# Vertical GaN: how good is the one-mode shielding formula?

In a junction-barrier Schottky diode, the p-GaN grid shields the Schottky contact from the cathode-side field. For a gap $w$ and grid depth $d$, the one-mode formula for the cathode-induced field at the contact centre is

$$E_1=\frac{\pi\phi_0}{w\,\sinh(\pi d/w)} .$$

Here $\phi_0$ is the cathode-induced potential at mid-gap in the channel mouth. This page drops the assumption that the potential across the mouth is a single half-sine.

## Where the assumption enters

Take long parallel p stripes, with $x$ running across the gap from $0$ to $w$ and $z$ running down from the contact ($z=0$) to the mouth ($z=d$). Let $\phi(x,z)$ be the change in potential when the cathode bias is raised from a reference value. The premises are:

- The n-GaN in and below the channel is depleted at both biases, with fixed space charge and uniform, isotropic permittivity. The space charge cancels in the difference, so $\nabla^2\phi=0$.
- The p walls and the contact are equipotentials held at fixed potential, so $\phi=0$ on them.

A mouth profile symmetric about mid-gap contains odd harmonics:

$$\phi(x,d)=\sum_{n\ \mathrm{odd}} b_n\sin\frac{n\pi x}{w},\qquad
\phi(x,z)=\sum_{n\ \mathrm{odd}} b_n\sin\frac{n\pi x}{w}\,\frac{\sinh(n\pi z/w)}{\sinh(n\pi d/w)} .$$

Write $s=\pi d/w$, and let $E_c=\partial\phi/\partial z$ at $x=w/2$, $z=0$ be the field magnitude at the contact centre. Keeping $n=1$ alone sets $b_1=\phi_0$ and gives $E_1$. **The assumption enters at $b_1=\phi_0$.**

## The first correction

Keep $n=3$ as well, with $r=b_3/b_1$. Since $\sin(3\pi/2)=-1$,

$$\phi_0=b_1(1-r),\qquad E_c=\frac{\pi b_1}{w}\left[\frac{1}{\sinh s}-\frac{3r}{\sinh 3s}\right].$$

Divide by $E_1$, use $\sinh 3s=3\sinh s+4\sinh^3 s$, and expand to first order in $r$ at fixed $\phi_0$:

$$\frac{E_c}{E_1}=1+r\,\frac{4\sinh^2 s}{3+4\sinh^2 s}+O(r^2).$$

For $s\to\infty$ the correction tends to $r$, not to zero. The third harmonic itself dies out on the way to the contact, but it has already changed the relation between $\phi_0$ and $b_1$. A deeper grid therefore does not remove the error.

## Finding $r$ for a thin-walled grid

To find $r$, take a model grid of repeated gaps separated by walls of zero thickness. For this step, continue the channel upward without end. Let the cathode-induced field far below the grid have magnitude $F$, and define

$$u=\exp\!\left[\frac{\pi(z-d+ix)}{w}\right],\qquad \phi=\frac{Fw}{\pi}\,\mathrm{Im}\arcsin u .$$

This function meets each condition:

- It is harmonic, being the imaginary part of an analytic function of $z+ix$.
- On the walls $u$ is real with $|u|<1$, so $\arcsin u$ is real and $\phi=0$.
- Below the walls, on $x=0$ and $x=w$, $u$ is real with $|u|>1$. There $\mathrm{Re}\arcsin u=\pm\pi/2$ is constant, so $\partial\phi/\partial x=0$, as mirror symmetry requires.
- Far below the grid, $\mathrm{Im}\arcsin u\to\ln|2u|$, which gives the field $F$.

Inside the channel, $\arcsin u=u+u^3/6+\dots$, so

$$b_1=\frac{Fw}{\pi},\qquad b_3=\frac{b_1}{6},\qquad r=\frac16 .$$

At the mouth, put $\arcsin u=\alpha+i\beta$. The condition $|u|=1$ gives $\sinh\beta=\cos\alpha$, and the imaginary part of $u$ gives $\sin(\pi x/w)=\cos\alpha\,\sinh\beta=\sinh^2\beta$. The complete profile is therefore

$$\phi(x,d)=b_1\,\mathrm{arsinh}\sqrt{\sin(\pi x/w)},\qquad \phi_0=b_1\,\mathrm{arsinh}\,1 .$$

Now restore the contact at $z=0$ and hold this mouth profile fixed.

## Size for our grid

The etched and regrown grid has $w=$ 1000 nm and $d=$ 1000 nm. With an assumed $\phi_0=$ 10 V, the thin-wall model gives:

| Mouth profile | Field at contact centre (V/cm) | Change from $E_1$ |
|---|---|---|
| Fundamental alone | 2.72 × 10⁴ | – |
| First order in $r$ | 3.17 × 10⁴ | +16.6 % |
| All harmonics | 3.08 × 10⁴ | +13.4 % |

The last row sums the series for $E_c$ with the complete profile. The percentages do not depend on $\phi_0$, because the problem is linear.

The plot below shows the change from $E_1$ against grid depth $d$, with the gap fixed at $w=$ 1000 nm and the thin-wall mouth profile held fixed. Both curves rise with depth and then level off instead of returning to zero, so a deeper grid does not remove the error. With all harmonics the change levels off at 13.5 %, and the first-order result lies above it throughout.

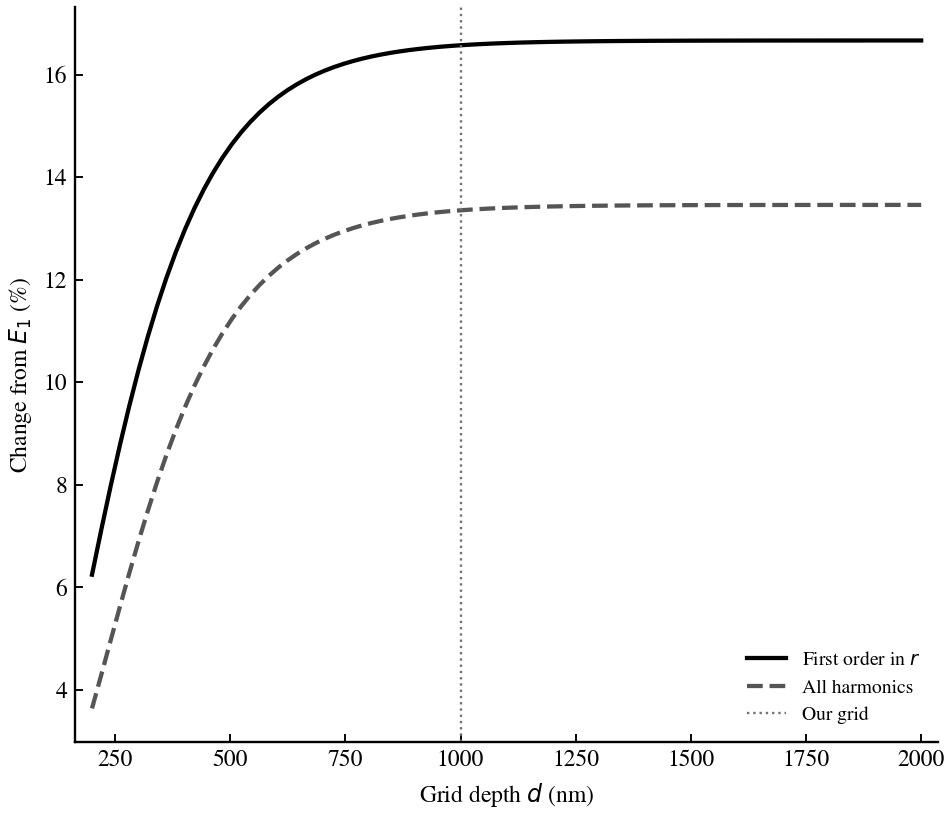

The one-mode formula thus underestimates the contact field in this model. Expressed as depth, the all-harmonics field equals the one-mode field of a grid 39.7 nm shallower. When you take $\phi_0$ from a simulation of this geometry, project the mouth profile onto $\sin(\pi x/w)$ and use $b_1$ in place of $\phi_0$. This removes the part of the error that survives at large depth.